# Worked problem: stress window for reaction-layer fatigue of a polysilicon flexure

## Problem

A model polysilicon actuator hangs on a straight flexure of length $L$ = 40 µm and in-plane thickness $w$ = 4 µm. One end is clamped. The other is guided: it moves sideways, without rotating, by $\delta\sin 2\pi ft$, with $f$ = 40 kHz, starting at $t=0$.

The release step leaves a thickened surface oxide, the reaction layer, of thickness $h$ = 60 nm. An edge crack lies in this oxide at the clamped end, on the face that is stretched during the first half-cycle. Its depth $a$ is measured from the outer surface.

The following parameters are assumed. All results belong to this model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Young's modulus | $E$ | 160 GPa |
| Toughness of the silicon | $K_c$ | 1.0 MPa·m$^{1/2}$ |
| Geometry factor | $Y$ | 1.12 |
| Initial crack depth | $a_0$ | 15 nm |
| Velocity scale of slow growth | $v_0$ | 10 nm/s |
| Growth exponent | $n$ | 20 |

**Premises**

1. The flexure is a linear-elastic Euler–Bernoulli beam of rectangular section, loaded quasi-statically; $w$ includes the oxide. The clamp adds no stress concentration, and the crack leaves the bending moment unchanged.
2. Oxide and silicon have the same elastic constants and carry no residual stress.
3. Under a tensile surface stress $\sigma$ the stress intensity factor is $K=Y\sigma\sqrt{\pi a}$, with constant $Y$. Under compression the crack is closed and $K=0$.
4. The crack runs when $K\ge K_c$. In parts (a)–(d) the oxide has the same toughness as the silicon.
5. Below $K_c$ the crack grows by stress corrosion in the oxide, with no threshold, and does not grow in the silicon:

$$\frac{da}{dt}=\begin{cases}v_0\,(K/K_c)^n, & a<h,\\ 0, & a\ge h.\end{cases}$$

6. The thickness $h$ stays fixed in service.

**Convention.** Fracture is *prompt* if it would occur by the first stress peak even without slow growth. It is *delayed* if it needs slow growth.

**Tasks**

(a) Find the peak stress $s$ at the crack for three drive amplitudes: $\delta_A$ = 1.5 µm, $\delta_B$ = 2.5 µm and $\delta_C$ = 3.5 µm.

(b) Derive the range of $s$ that gives delayed fracture. Evaluate it and classify the three drives.

(c) Derive the life inside this range. Evaluate it for drive B and find the longest finite life. Follow the crack under drive A.

(d) Find the oxide thicknesses for which drive B causes no fracture. Evaluate the window for a release that leaves $h'$ = 20 nm, with the same $a_0$.

(e) Give the oxide an assumed growth threshold $K_{\rm th}$ = 0.3 MPa·m$^{1/2}$ and an assumed toughness of its own, $K_{\rm ox}$ = 0.8 MPa·m$^{1/2}$. Find the new window.

## Solution

### (a) Peak stress

Let $u(x)$ be the deflection at peak displacement, with $x$ measured from the clamp. No load acts along the span, so $u''''=0$. The end conditions are $u(0)=u'(0)=0$, $u(L)=\delta$ and $u'(L)=0$. The cubic that meets them is

$$u(x)=\delta\left(\frac{3x^2}{L^2}-\frac{2x^3}{L^3}\right),\qquad u''(0)=\frac{6\delta}{L^2}.$$

The surface lies $w/2$ from the neutral axis, so its strain at the clamp is $(w/2)\,u''(0)$. The stress at the crack is therefore

$$\sigma(t)=s\sin 2\pi ft,\qquad s=\frac{3Ew\,\delta}{L^2}. \tag{1}$$

With the data,

$$\frac{s}{\delta}=\frac{3\,(160\ \text{GPa})(4\ \mu\text{m})}{(40\ \mu\text{m})^2}=1.20\ \text{GPa}/\mu\text{m}.$$

The three drives give $s_A$ = 1.80 GPa, $s_B$ = 3 GPa and $s_C$ = 4.20 GPa.

### (b) The stress window

At depth $a$ the peak stress intensity factor is $K_{\max}=Ys\sqrt{\pi a}$. It increases with $a$, so a crack that starts to run keeps running. Setting $K_{\max}=K_c$ defines the critical depth

$$a_c=\frac{1}{\pi}\left(\frac{K_c}{Ys}\right)^2. \tag{2}$$

The growth rate in the oxide also increases with $a$. Each cycle thus advances the crack at least as far as the first one did. Unless the flexure breaks earlier, the tip reaches the interface after a finite number of cycles, and slow growth ends there.

For $a_0<h$ there are three cases.

- **$a_c\le a_0$.** The initial crack is already critical at the peak stress. Fracture is prompt.
- **$a_0<a_c\le h$.** The initial crack is subcritical, and slow growth brings it to $a_c$ in finite time. Fracture is delayed.
- **$a_c>h$.** The crack stops at the interface with $K_{\max}<K_c$. No fracture occurs.

The condition $a_0<a_c\le h$ is therefore necessary and sufficient for delayed fracture. Insert (2) and solve for $s$:

$$\boxed{\,s_{\rm low}\le s<s_{\rm up},\qquad s_{\rm low}=\frac{K_c}{Y\sqrt{\pi h}},\qquad s_{\rm up}=\frac{K_c}{Y\sqrt{\pi a_0}}\,} \tag{3}$$

The lower edge belongs to the window, because a crack that arrives at the interface with $K_{\max}=K_c$ runs. The upper edge is excluded, because fracture there is prompt. Neither edge contains $v_0$, $n$ or $f$. Their ratio depends on the two lengths alone:

$$\frac{s_{\rm low}}{s_{\rm up}}=\sqrt{\frac{a_0}{h}}. \tag{4}$$

**Numbers.** The common factor is $K_c/Y$ = 0.893 MPa·m$^{1/2}$. Division by a root of a length, in m$^{1/2}$, leaves a stress.

- Lower edge: $\sqrt{\pi h}$ = 4.34 × 10⁻⁴ m$^{1/2}$, so $s_{\rm low}$ = **2.06 GPa**.
- Upper edge: $\sqrt{\pi a_0}$ = 2.17 × 10⁻⁴ m$^{1/2}$, so $s_{\rm up}$ = **4.11 GPa**.

By (1), the window in drive amplitude runs from 1.71 µm to 3.43 µm.

| Drive | $s$ (GPa) | $a_c$ (nm) | Position of $a_c$ | Outcome |
|---|---|---|---|---|
| A | 1.80 | 78.3 | beyond the interface | arrest |
| B | 3 | 28.2 | between $a_0$ and $h$ | delayed fracture |
| C | 4.20 | 14.4 | below $a_0$ | prompt fracture |

### (c) Life inside the window

Let $p(t)=\max(\sin 2\pi ft,\,0)$, which removes the compressive half-cycles. Premise 3 and the definition of $s_{\rm up}$ give

$$\frac{K}{K_c}=\frac{s}{s_{\rm up}}\sqrt{\frac{a}{a_0}}\;p(t).$$

The growth law then separates:

$$\left(\frac{a}{a_0}\right)^{-n/2}da=v_0\left(\frac{s}{s_{\rm up}}\right)^n p(t)^n\,dt.$$

Take $n>2$ and write $q=n/2-1$. Integration from $a_0$ to a depth $a\le\min(a_c,h)$ gives

$$\frac{a_0}{q}\left[1-\left(\frac{a_0}{a}\right)^q\right]=v_0\left(\frac{s}{s_{\rm up}}\right)^n\int_0^t p(t')^n\,dt'. \tag{5}$$

The mean of $p^n$ over one period follows from Euler's beta integral:

$$g=\frac{1}{2\pi}\int_0^\pi\sin^n\theta\,d\theta=\frac{\Gamma\!\left(\frac{n+1}{2}\right)}{2\sqrt{\pi}\;\Gamma\!\left(\frac n2+1\right)}.$$

Replace the time integral in (5) by $gt$. The two agree at the end of every period and neither decreases, so the replacement shifts the time of arrival at a given depth by at most one period. That time becomes

$$t(a)=\tau\left(\frac{s_{\rm up}}{s}\right)^n\left[1-\left(\frac{a_0}{a}\right)^q\right],\qquad \tau=\frac{a_0}{q\,g\,v_0}. \tag{6}$$

By (2) and (3), $a_0/a_c=(s/s_{\rm up})^2$, so $(a_0/a_c)^q=(s/s_{\rm up})^{n-2}$. Setting $a=a_c$ in (6) gives the life and the number of cycles:

$$\boxed{\,t_f=\tau\left[\left(\frac{s_{\rm up}}{s}\right)^n-\left(\frac{s_{\rm up}}{s}\right)^2\right],\qquad N_f=f\,t_f\,} \tag{7}$$

Once the depth is $a_c$, the crack runs no later than the next stress peak. Equation (7) therefore gives the moment of fracture to within two periods, here 50 µs. The time $t_f$ contains no $f$, so at fixed $s$ the number of cycles is proportional to the frequency.

**Numbers.** With $q$ = 9 and $g$ = 0.0881,

$$\tau=\frac{15\ \text{nm}}{9\times 0.0881\times 10\ \text{nm/s}}=1.89\ \text{s}.$$

For drive B, $s_{\rm up}/s_B$ = 1.371, and the bracket in (7) equals 549. Hence $t_f$ = **1040 s** and $N_f$ = **4.15 × 10⁷ cycles**.

**Depth at half life.** Setting $t(a)=t_f/2$ in (6) gives

$$a_{1/2}=a_0\left[\frac{1+(a_0/a_c)^q}{2}\right]^{-1/q}.$$

For drive B, $a_{1/2}$ = 16.2 nm. Half of the life is spent on the first 1.19 nm of a total slow advance of 13.2 nm.

**Longest finite life.** Put $r=s_{\rm up}/s$. The bracket $r^n-r^2$ has the derivative $nr^{n-1}-2r$, which is positive for $r\ge1$ and $n>2$. The life thus rises as the stress falls and is greatest at $s_{\rm low}$, where $r^2=h/a_0$:

$$t_{\max}=\tau\left[\left(\frac{h}{a_0}\right)^{n/2}-\frac{h}{a_0}\right]. \tag{8}$$

This gives $t_{\max}$ = **1.98 × 10⁶ s**. Across the window, (2) and (7) give:

| $s$ (GPa) | $a_c$ (nm) | $t_f$ (s) | $N_f$ |
|---|---|---|---|
| 2.06 (lower edge) | 60 | 1.98 × 10⁶ | 7.93 × 10¹⁰ |
| 2.50 | 40.6 | 3.99 × 10⁴ | 1.60 × 10⁹ |
| 3 (drive B) | 28.2 | 1040 | 4.15 × 10⁷ |
| 3.50 | 20.7 | 45.1 | 1.80 × 10⁶ |
| 4.00 | 15.9 | 1.30 | 5.21 × 10⁴ |

The stress–life curve ends at a finite life. Below $s_{\rm low}$ there is no fracture, so $s_{\rm low}$ is the endurance limit of the model, although the growth law has no threshold.

**Drive A.** The crack still grows. Equation (6) with $a=h$ puts its arrival at the interface at 2.85 × 10⁷ s. There $K_{\max}/K_c=s_A/s_{\rm low}$ = 0.875, which is below 1, and the crack stays at that depth.

### (d) Effect of the oxide thickness

For $s<s_{\rm up}$, part (b) shows that the flexure survives when $h<a_c$. For drive B, (2) gives the requirement

$$h<\frac1\pi\left(\frac{1.0\ \text{MPa}\cdot\text{m}^{1/2}}{1.12\times 3\ \text{GPa}}\right)^2=28.2\ \text{nm}.$$

The oxide of 60 nm violates this requirement, and the oxide of 20 nm meets it. With the thinner oxide the lower edge rises to $s'_{\rm low}$ = **3.56 GPa**, while the upper edge stays at 4.11 GPa. Under drive B the crack now arrests at the interface, with $K_{\max}/K_c$ = 0.842.

By (4), the width of the window as a fraction of $s_{\rm up}$ is $1-\sqrt{a_0/h}$. It is 50 % for the thick oxide and 13.4 % for the thin one.

Consequences:

- The prompt strength $s_{\rm up}$ contains no $h$. At equal $a_0$, the two releases give the same prompt strength and different endurance limits.
- The life (7) contains no $h$ either. Thickening the oxide extends the same stress–life curve to lower stresses.
- The lower edge contains no $a_0$. A stress below $s_{\rm low}$ causes no fracture for any initial crack that lies within the oxide.
- For $h\le a_0$ the tip starts at the interface or in the silicon and cannot grow slowly. The window is empty.

### (e) Threshold and separate oxide toughness

Now $K_{\rm th}<K_{\rm ox}<K_c$. Premises 4 and 5 change as follows. In the oxide the crack is stationary for $K\le K_{\rm th}$, obeys the same growth law for $K_{\rm th}<K<K_{\rm ox}$, and runs for $K\ge K_{\rm ox}$. A tip at the interface enters the silicon if $K\ge K_c$ and otherwise stops; a running crack carries no inertia.

The initial crack defines two stresses:

$$s_{\rm th}=\frac{K_{\rm th}}{Y\sqrt{\pi a_0}},\qquad s_{\rm ox}=\frac{K_{\rm ox}}{Y\sqrt{\pi a_0}}.$$

- **$s\le s_{\rm th}$.** The crack does not move.
- **$s_{\rm th}<s<s_{\rm ox}$.** The crack grows slowly until it reaches the interface, or until $K=K_{\rm ox}$, when it jumps there. Delayed fracture follows if $s\ge s_{\rm low}$; otherwise the crack arrests.
- **$s\ge s_{\rm ox}$.** The crack jumps to the interface during the first rise of the load. Fracture is prompt if $s\ge s_{\rm low}$; otherwise the crack arrests.

Delayed fracture thus needs both

$$s>s_{\rm th}\qquad\text{and}\qquad s_{\rm low}\le s<s_{\rm ox}. \tag{9}$$

Since $s_{\rm ox}<s_{\rm up}$, this window lies inside (3).

**Numbers.** Here $s_{\rm th}$ = 1.23 GPa and $s_{\rm ox}$ = 3.29 GPa. For the thick oxide $s_{\rm th}<s_{\rm low}$, so the window runs from **2.06 GPa** to **3.29 GPa**. Drive B remains inside it. Its crack becomes unstable in the oxide at the depth $a_c(K_{\rm ox}/K_c)^2$ = 18.0 nm. At the interface $K_{\max}/K_c$ = 1.46, so the crack continues through the silicon.

As $h$ increases, the window opens when $s_{\rm low}$ falls below $s_{\rm ox}$, and it stops widening when $s_{\rm low}$ reaches $s_{\rm th}$. The two equalities give

$$h_{\rm open}=a_0\left(\frac{K_c}{K_{\rm ox}}\right)^2=23.4\ \text{nm},\qquad h_{\rm sat}=a_0\left(\frac{K_c}{K_{\rm th}}\right)^2=167\ \text{nm}.$$

The thin oxide has $h'<h_{\rm open}$, so its window is empty. That flexure breaks promptly for $s\ge s'_{\rm low}$ = 3.56 GPa and survives every lower peak stress.

The peak stresses that bound the windows are plotted against the oxide thickness $h$ for $a_0$ = 15 nm, with $K_c$, $K_{\rm ox}$ and $K_{\rm th}$ held at their assumed values. Only $s_{\rm low}$ depends on $h$, and the window (3) between it and $s_{\rm up}$ widens steadily from zero at $h=a_0$. The narrower window (9) lies below $s_{\rm ox}$ and above both $s_{\rm low}$ and $s_{\rm th}$: it opens at $h_{\rm open}$ = 23.4 nm and keeps a constant width beyond $h_{\rm sat}$ = 167 nm.

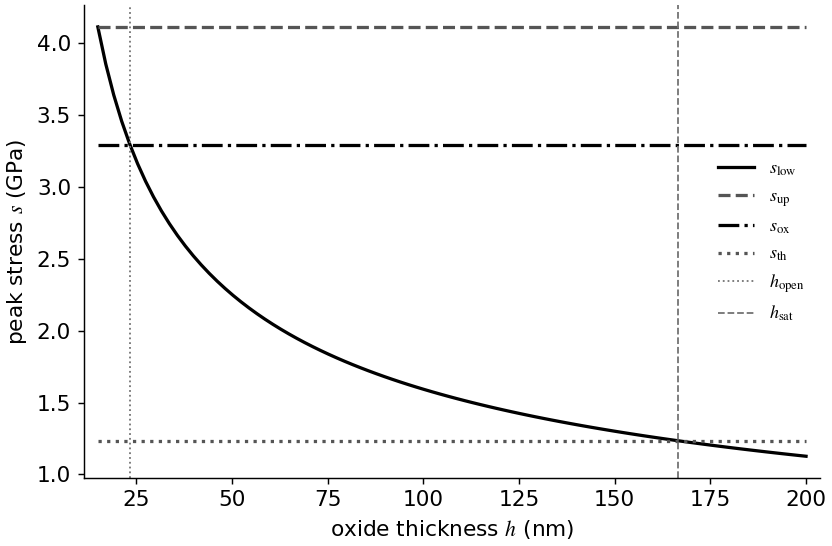

